\section*{Threshold energy for pair creation by a hot electron}

\textbf{Student.} A gap of $E_g$ has to be paid for one electron--hole pair. So a conduction electron with kinetic energy $E_g$ can make one. Why should the threshold be higher?

\textbf{Lecturer.} Pay exactly $E_g$ and nothing is left over. Both electrons and the hole are then at rest, with zero total momentum. The incoming electron had momentum. Where did it go?

\textbf{Student.} Into the lattice?

\textbf{Lecturer.} We exclude that by premise: no phonon takes part and no reciprocal lattice vector is transferred. The bands are direct and parabolic, with positive masses $m_e$ and $m_h$. Energies are counted from the conduction-band minimum, and the interaction energy between carriers is left out of the balance. A hole has wave number $k_h=-k_v$, where $k_v$ belongs to the missing valence electron. The threshold is the least kinetic energy of the incoming electron that allows energy and momentum to balance.

\textbf{Student.} Give me something I can count on my fingers.

\textbf{Lecturer.} Take a ring of circumference $L$, so that $k=2\pi n/L$ with integer $n$. For the masses I assume $m_e=0.2\,m_0$ and, for a heavy valence band, $m_h=1.0\,m_0$, where $m_0$ is the free-electron mass. Their ratio is 5. The gap is that of wurtzite GaN at 300 K, 3.44 eV (compiled value, Dahvyd Wing 2021). The energy unit on the ring is
\begin{equation}
\varepsilon=\frac{\hbar^2}{2m_e}\left(\frac{2\pi}{L}\right)^2 .
\end{equation}
A conduction electron has energy $n^2\varepsilon$, and a valence electron has $-E_g-n^2\varepsilon/5$. Keep three orbitals: conduction $n=7$, conduction $n=1$ and valence $n=-5$. Put in two electrons of opposite spin. Before the event they occupy conduction $7$ and valence $-5$. Afterwards both sit in conduction $1$.

\textbf{Student.} Two electrons in one orbital? Pauli objects.

\textbf{Lecturer.} Not with opposite spins. And the momentum balances, since $7+(-5)=1+1$. Now the energies before and after:
\begin{equation}
E_A=49\varepsilon-E_g-5\varepsilon,\qquad E_B=2\varepsilon .
\end{equation}
Setting $E_A=E_B$ gives $42\varepsilon=E_g$. The incoming electron therefore has
\begin{equation}
K_i=49\varepsilon=\frac{49}{42}E_g=\frac{7}{6}E_g .
\end{equation}
That is 4.013 eV. The levels cross at $\varepsilon=81.9$ meV, which fixes the circumference:
\begin{equation}
L=h\sqrt{\frac{42}{2m_eE_g}} .
\end{equation}
It comes to 9.58 nm.

\textbf{Student.} You chose the final state. The hole is heavy, so it carries momentum cheaply. Let it take all seven units and leave both electrons at rest.

\textbf{Lecturer.} Try it. Let the final electrons have indices $n_1,n_2$ and the hole $n_h$, with $n_1+n_2+n_h=7$. The final kinetic energy is $S\varepsilon$, where
\begin{equation}
S=n_1^2+n_2^2+\frac{n_h^2}{5} .
\end{equation}
Energy balance requires $49\varepsilon=E_g+S\varepsilon$. For $S<49$ this is met by choosing $L$, and then
\begin{equation}
K_i=\frac{49}{49-S}\,E_g .
\end{equation}
Here are your proposal, mine and two others.

\begin{center}
\begin{tabular}{cccc}
$(n_1,n_2,n_h)$ & $S$ & $K_i/E_g$ & $K_i$ (eV)\\
\hline
$(1,1,5)$ & 7.0 & 1.167 & 4.013\\
$(0,1,6)$ & 8.2 & 1.201 & 4.131\\
$(0,2,5)$ & 9.0 & 1.225 & 4.214\\
$(0,0,7)$ & 9.8 & 1.250 & 4.300
\end{tabular}
\end{center}

\textbf{Student.} Mine is the worst of the four. Why?

\textbf{Lecturer.} The cost of momentum is quadratic. Moving a little of it from the hole to an electron at rest saves energy in first order and costs energy in second order. The saving stops when all three velocities agree. In my final state they do: the hole has five times the wave number and five times the mass of each electron.

\textbf{Student.} Four rows are not a proof.

\textbf{Lecturer.} Then complete the squares. Using $n_1+n_2+n_h=7$,
\begin{equation}
S-7=(n_1-1)^2+(n_2-1)^2+\frac{(n_h-5)^2}{5}\ge 0 .
\end{equation}
No division of the seven units gives $S<7$, and $K_i$ rises with $S$.

\textbf{Student.} Fine, but you also chose the seven, and the ratio five, and a ring. Perhaps another starting index, or motion in three dimensions, does better.

\textbf{Lecturer.} Then drop all of that. Let the incoming electron have momentum $\mathbf P$. The final particles have momenta $\mathbf p_j$ that sum to $\mathbf P$, and masses $m_1=m_2=m_e$, $m_3=m_h$. Write $M=2m_e+m_h$. The same completion of squares reads
\begin{equation}
\sum_{j=1}^{3}\frac{p_j^2}{2m_j}
=\frac{P^2}{2M}+\sum_{j=1}^{3}\frac{1}{2m_j}\left|\mathbf p_j-\frac{m_j}{M}\mathbf P\right|^2 .
\end{equation}
The last sum is never negative, and it vanishes when every particle moves with velocity $\mathbf P/M$. Since $K_i=P^2/2m_e$, the final kinetic energy is at least $(m_e/M)K_i$. Energy conservation then gives
\begin{equation}
K_i\ge E_g+\frac{m_e}{2m_e+m_h}K_i .
\end{equation}
Collect the terms in $K_i$ on the left. Their coefficient is $(m_e+m_h)/(2m_e+m_h)$, so the least value is
\begin{equation}
E_{\mathrm{th}}^{(e)}=E_g\,\frac{2m_e+m_h}{m_e+m_h} .
\end{equation}
The bound is reached, because the equal-velocity state is an allowed final state. With $m_h=5m_e$ the fraction is $7/6$, the value found on the ring.

\textbf{Student.} So the ring did not approximate anything?

\textbf{Lecturer.} Not at the crossing. Its integers $1,1,5$ are the equal-velocity division of $7$, so the three-orbital model reaches the general minimum. Other starting indices and other directions of motion obey the same bound.

\textbf{Student.} One more complaint. If the valence band is heavy, I would still round the threshold down to $E_g$.

\textbf{Lecturer.} Look at what you would discard:
\begin{equation}
E_{\mathrm{th}}^{(e)}-E_g=\frac{m_e}{m_e+m_h}\,E_g .
\end{equation}
This is the kinetic energy of the three final particles, and here it is 0.573 eV. It tends to zero for $m_h/m_e\to\infty$. At a ratio of five it is one sixth of the gap.

\textbf{Student.} And if a hole starts the process?

\textbf{Lecturer.} The final state then has two holes and one electron. The argument is unchanged with the masses exchanged:
\begin{equation}
E_{\mathrm{th}}^{(h)}=E_g\,\frac{2m_h+m_e}{m_e+m_h} .
\end{equation}
Check it on a ring: a hole with index 11 leaves two holes with index 5 and an electron with index 1. What is the balance?

\textbf{Student.} The incoming hole has $121\varepsilon/5$. The final particles have $5\varepsilon+5\varepsilon+\varepsilon=11\varepsilon$. The difference, $66\varepsilon/5$, must equal $E_g$. So the threshold is $\frac{121}{66}E_g=\frac{11}{6}E_g$, or 6.307 eV.

\textbf{Lecturer.} Which agrees with the formula. The heavy carrier needs more kinetic energy because, at a given momentum, it has less energy to offer, while the final particles still have to carry that momentum.

\textbf{Student.} Then I can quote 4.013 eV as the electron threshold of GaN?

\textbf{Lecturer.} Quote it as the threshold of a parabolic two-band model with the GaN gap and my assumed masses. Change the mass ratio and the number changes with it.

The threshold energy in units of the gap, $E_{\mathrm{th}}/E_g$, is plotted against the mass ratio $m_h/m_e$ for a process started by an electron and for one started by a hole; the vertical line marks my assumed ratio of 5. As the hole gets heavier, the electron threshold falls towards the gap and the hole threshold rises towards twice the gap. The two curves cross at equal masses, where both thresholds are $3/2$ of the gap.

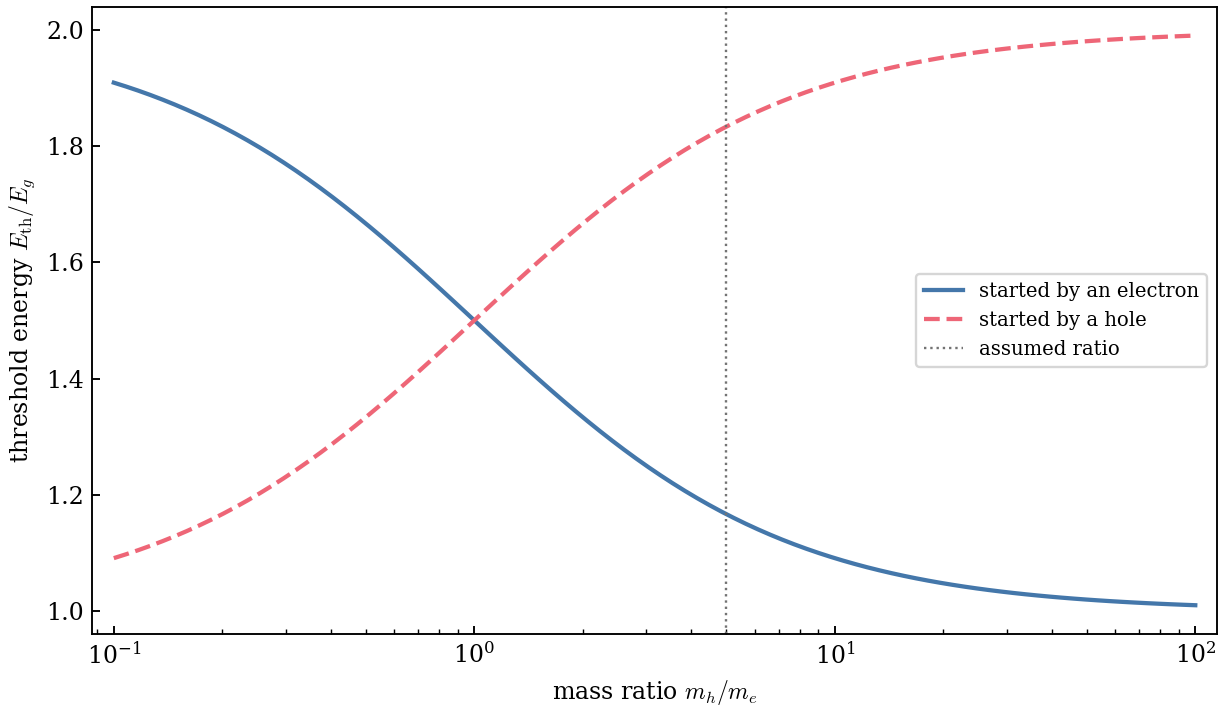

